\section*{Sheath voltages and electrode areas in an rf sputtering diode}

\textbf{Problem.} An rf diode has an MgO target of area $A_1$ and a counter-electrode of area $A_2$, with argon between them. Each electrode faces a capacitive sheath, the two sheaths are in series, and the ion current density $J$ is the same at both electrodes.

(a) Derive the ratio $V_1/V_2$ of the sheath voltages for collisionless ions and for ions with a constant mean free path $\lambda$, using capacitances.
(b) Derive it again from charge balance, without the sheath widths.
(c) State what each route assumes.
(d) Evaluate the collisional case at 10 Pa and 300 K, with $A_2/A_1=$ 1.5, $V_1=$ 400 V, $J=$ 1 A/m$^2$ and a target thickness $d=$ 5 mm.

\subsection*{Conventions and common premises}

The index $j=1,2$ labels the electrode. $V_j>0$ is the peak voltage across sheath $j$, without the voltage across the target plate. In each sheath $x$ runs from the plasma edge, $x=0$, to the electrode surface, $x=s_j$. $U(x)$ is the potential drop from the edge, and $E=dU/dx\ge 0$ is the field towards the electrode. The ions have charge $e$ and mass $M$.

The sheaths are planar. The ion density is constant in time and equals that of an electron-free sheath with voltage $V_j$, so that Poisson's equation reads
\begin{equation}
\frac{dE}{dx}=\frac{J}{\varepsilon_0 u},\qquad U(0)=0,\quad E(0)=0,
\label{poisson}
\end{equation}
where $u$ is the mean ion speed. Each sheath voltage falls to zero once per rf period.

\emph{Collisionless ions} start from rest at the edge, and energy conservation gives
\begin{equation}
u=\sqrt{\frac{2eU}{M}} .
\label{free}
\end{equation}

\emph{Collisional ions} undergo charge exchange with atoms at rest, so that each collision replaces a moving ion by one at rest. The field is treated as uniform over a mean free path. The collision rate at speed $v$ is $v/\lambda$, and the stationary speed distribution for $v>0$ obeys
\begin{equation}
\frac{eE}{M}\frac{df}{dv}=-\frac{v}{\lambda}f
\quad\Rightarrow\quad
f\propto \exp\!\left(-\frac{Mv^2}{2eE\lambda}\right).
\end{equation}
Its mean speed is
\begin{equation}
u=b\sqrt{E},\qquad b=\sqrt{\frac{2e\lambda}{\pi M}} .
\label{mob}
\end{equation}

\subsection*{(a) First route: sheath widths and a capacitive divider}

\textbf{Collisionless width law.} Equations (\ref{poisson}) and (\ref{free}) give
\begin{equation}
\frac{d^2U}{dx^2}=\frac{J}{\varepsilon_0}\sqrt{\frac{M}{2eU}} .
\end{equation}
Insert $U=V(x/s)^{4/3}$, which meets both edge conditions. The left side is $\frac{4}{9}(V/s^2)(x/s)^{-2/3}$, and the right side has the same dependence on $x$. Equating the coefficients gives Child's law,
\begin{equation}
J=\frac{4}{9}\,\varepsilon_0\sqrt{\frac{2e}{M}}\,\frac{V^{3/2}}{s^2}.
\label{child}
\end{equation}

\textbf{Collisional width law.} Equations (\ref{poisson}) and (\ref{mob}) give $\sqrt{E}\,dE=J\,dx/(\varepsilon_0 b)$. Integration from the edge yields
\begin{equation}
E(x)=\left(\frac{3Jx}{2\varepsilon_0 b}\right)^{2/3},\qquad
V=\int_0^s E\,dx=\frac{3}{5}\left(\frac{3J}{2\varepsilon_0 b}\right)^{2/3}s^{5/3}.
\end{equation}
Solving for $J$,
\begin{equation}
J=\frac{2}{3}\left(\frac{5}{3}\right)^{3/2}\varepsilon_0 b\,\frac{V^{3/2}}{s^{5/2}} .
\label{coll}
\end{equation}

\textbf{Divider.} Represent each sheath by a linear capacitor $C_j=\varepsilon_0A_j/s_j$. Under sinusoidal drive its voltage swings between zero and $V_j$, so its rf amplitude is $V_j/2$. The current amplitude $\omega C_jV_j/2$ is common to elements in series, hence
\begin{equation}
\frac{V_1}{V_2}=\frac{C_2}{C_1}=\frac{A_2}{A_1}\,\frac{s_1}{s_2}.
\label{divider}
\end{equation}

Both width laws have the form $J=KV^{3/2}/s^m$, with $m=2$ or $m=5/2$ and the same $K$ at both electrodes. Equal $J$ therefore gives
\begin{equation}
\frac{s_1}{s_2}=\left(\frac{V_1}{V_2}\right)^{3/(2m)} .
\end{equation}
Substitution in (\ref{divider}) leads to
\begin{equation}
\left(\frac{V_1}{V_2}\right)^{1-3/(2m)}=\frac{A_2}{A_1}
\quad\Rightarrow\quad
\frac{V_1}{V_2}=\left(\frac{A_2}{A_1}\right)^{2m/(2m-3)} .
\end{equation}
The two cases are
\begin{equation}
\boxed{\;\frac{V_1}{V_2}=\left(\frac{A_2}{A_1}\right)^{4}\ \text{(collisionless)},\qquad
\frac{V_1}{V_2}=\left(\frac{A_2}{A_1}\right)^{5/2}\ \text{(constant }\lambda)\;}
\label{result}
\end{equation}

\subsection*{(b) Second route: surface fields and charge balance}

\textbf{Charge balance.} Let $Q_j(t)\ge0$ be the displacement flux into electrode $j$, that is, $\varepsilon_0A_j$ times the instantaneous surface field. With conduction current left out of the rf balance, the displacement current entering one electrode leaves the other:
\begin{equation}
\frac{dQ_1}{dt}=-\frac{dQ_2}{dt}\quad\Rightarrow\quad Q_1+Q_2=Q_0=\text{constant}.
\end{equation}
When sheath 2 collapses, $Q_2=0$ and $Q_1$ reaches its maximum $Q_0$. When sheath 1 collapses, $Q_2$ reaches the same maximum. If $E_j$ is the surface field of the fully expanded sheath, then
\begin{equation}
A_1E_1=A_2E_2 .
\label{charge}
\end{equation}

\textbf{Surface field.} Take $U$ instead of $x$ as the independent variable. Since $dE/dx=E\,dE/dU$, equation (\ref{poisson}) becomes
\begin{equation}
E\frac{dE}{dU}=\frac{J}{\varepsilon_0u}.
\label{first}
\end{equation}

For collisionless ions, (\ref{free}) and integration from $0$ to $V_j$ give
\begin{equation}
E_j^2=\frac{2J}{\varepsilon_0}\int_0^{V_j}\sqrt{\frac{M}{2eU}}\,dU
=\frac{4J}{\varepsilon_0}\sqrt{\frac{MV_j}{2e}} .
\end{equation}
At equal $J$ this means $E_j\propto V_j^{1/4}$. Equation (\ref{charge}) then reads $A_1V_1^{1/4}=A_2V_2^{1/4}$, which is the fourth-power law.

For collisional ions, (\ref{mob}) turns (\ref{first}) into $E^{3/2}dE=J\,dU/(\varepsilon_0b)$, so
\begin{equation}
E_j^{5/2}=\frac{5JV_j}{2\varepsilon_0b} .
\label{wall}
\end{equation}
At equal $J$ and $\lambda$ this means $E_j\propto V_j^{2/5}$. Equation (\ref{charge}) then reads $A_1V_1^{2/5}=A_2V_2^{2/5}$, which is the law with exponent $5/2$. Both results agree with (\ref{result}).

\subsection*{(c) What each route assumes}

\textbf{Both routes} use the common premises above: equal $J$, planar electron-free sheaths for the ion density, one collapse per period, and the ion speed law (\ref{free}) or (\ref{mob}). The collisional law also needs the same $\lambda$ at both electrodes.

\textbf{The first route} adds sinusoidal drive and linear capacitors of fixed widths $s_j$. It assigns a sheath the charge swing $\varepsilon_0A_jV_j/s_j$.

\textbf{The second route} needs neither a sinusoidal waveform nor a linear capacitance. It adds the neglect of conduction current in the rf charge balance. Its charge swing is $\varepsilon_0A_jE_j$, where the profiles of part (a) give $E_j=4V_j/(3s_j)$ without collisions and $E_j=5V_j/(3s_j)$ with them. The swings of the two routes thus differ by a factor of $4/3$ or $5/3$. This factor is the same at both electrodes and cancels in the voltage ratio.

\subsection*{(d) Collisional case with the MgO target}

Take an ion mass of 39.95 amu and an assumed charge-exchange cross-section $\sigma=$ 1 nm$^2$. The ideal-gas law gives
\begin{equation}
\lambda=\frac{k_BT}{p\sigma},
\end{equation}
which is 0.414 mm. Equation (\ref{coll}), solved for the width, reads
\begin{equation}
s_j=\left(\frac{1000\,\varepsilon_0^2e\lambda V_j^3}{243\,\pi MJ^2}\right)^{1/5}.
\end{equation}

The area law gives $V_1/V_2=$ 2.76, hence $V_2=$ 145 V. The widths are $s_1=$ 5.80 mm and $s_2=$ 3.16 mm. Both exceed five mean free paths, so the collisional law is the one to use here. The collisionless law would give a voltage ratio of 5.06 for the same areas.

The collisionless and the collisional area laws are compared in the plot of $V_1/V_2$ against $A_2/A_1$, with $J$ equal at both electrodes and, in the collisional case, $\lambda$ as well. The two laws agree for equal areas and separate as the counter-electrode grows, reaching voltage ratios of 16 and 5.66 at twice the target area. The vertical line marks the area ratio of 1.5 used here.

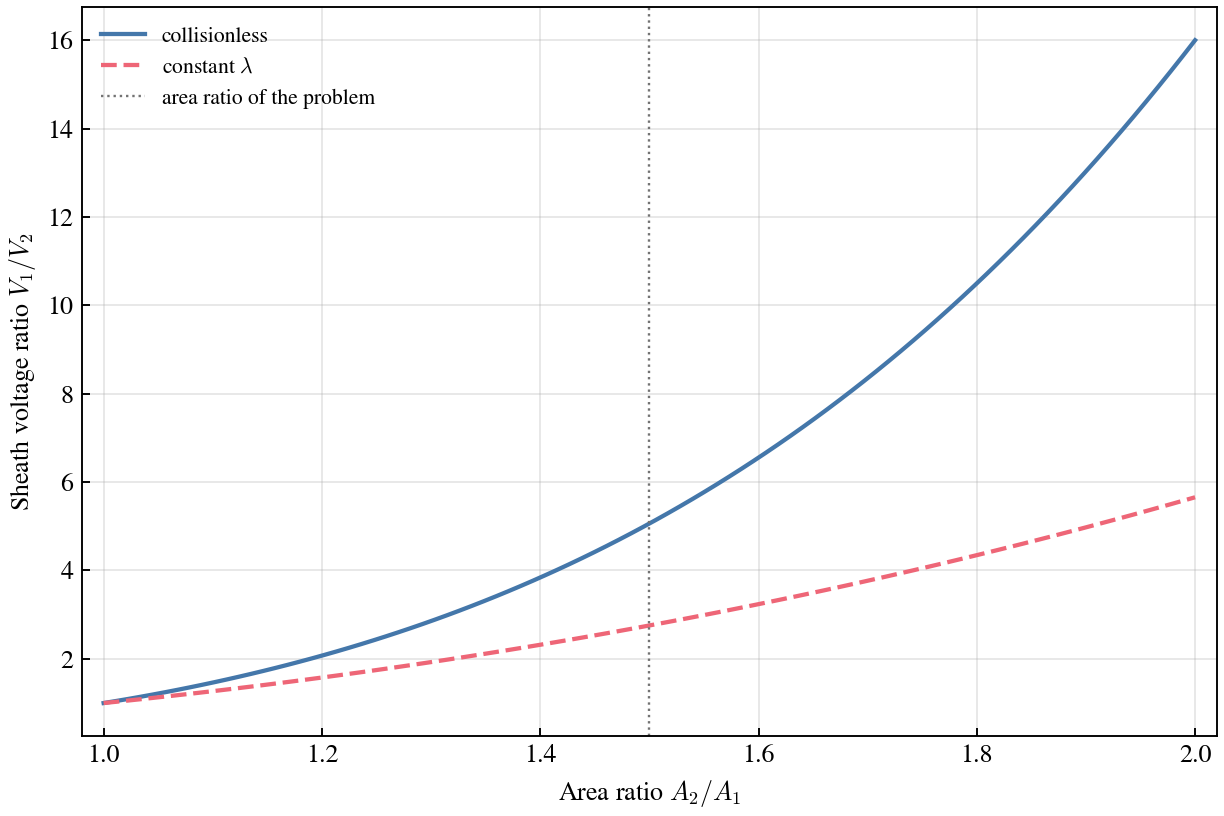

\textbf{Voltage across the target.} Treat the plate as a uniform dielectric of area $A_1$, with its static dielectric constant $\varepsilon_r$ applied at the drive frequency. The compiled room-temperature value for MgO is 9.8 (Hong 2013). Continuity of the displacement flux makes the field swing in the plate $E_1/\varepsilon_r$, so its peak-to-peak voltage is
\begin{equation}
V_d=\frac{E_1d}{\varepsilon_r},\qquad
E_1=\left(\frac{25\,\pi MJ^2V_1^2}{8\,\varepsilon_0^2e\lambda}\right)^{1/5},
\end{equation}
where $E_1$ follows from (\ref{wall}). The result is $V_d=$ 58.6 V. The plate carries the same displacement flux as the sheath in front of it, so (\ref{charge}) is unchanged. The area law therefore applies to the sheath voltages $V_1$ and $V_2$, and $V_d$ is a separate part of the applied rf voltage. These voltages and widths belong to the model with the assumed $\sigma$.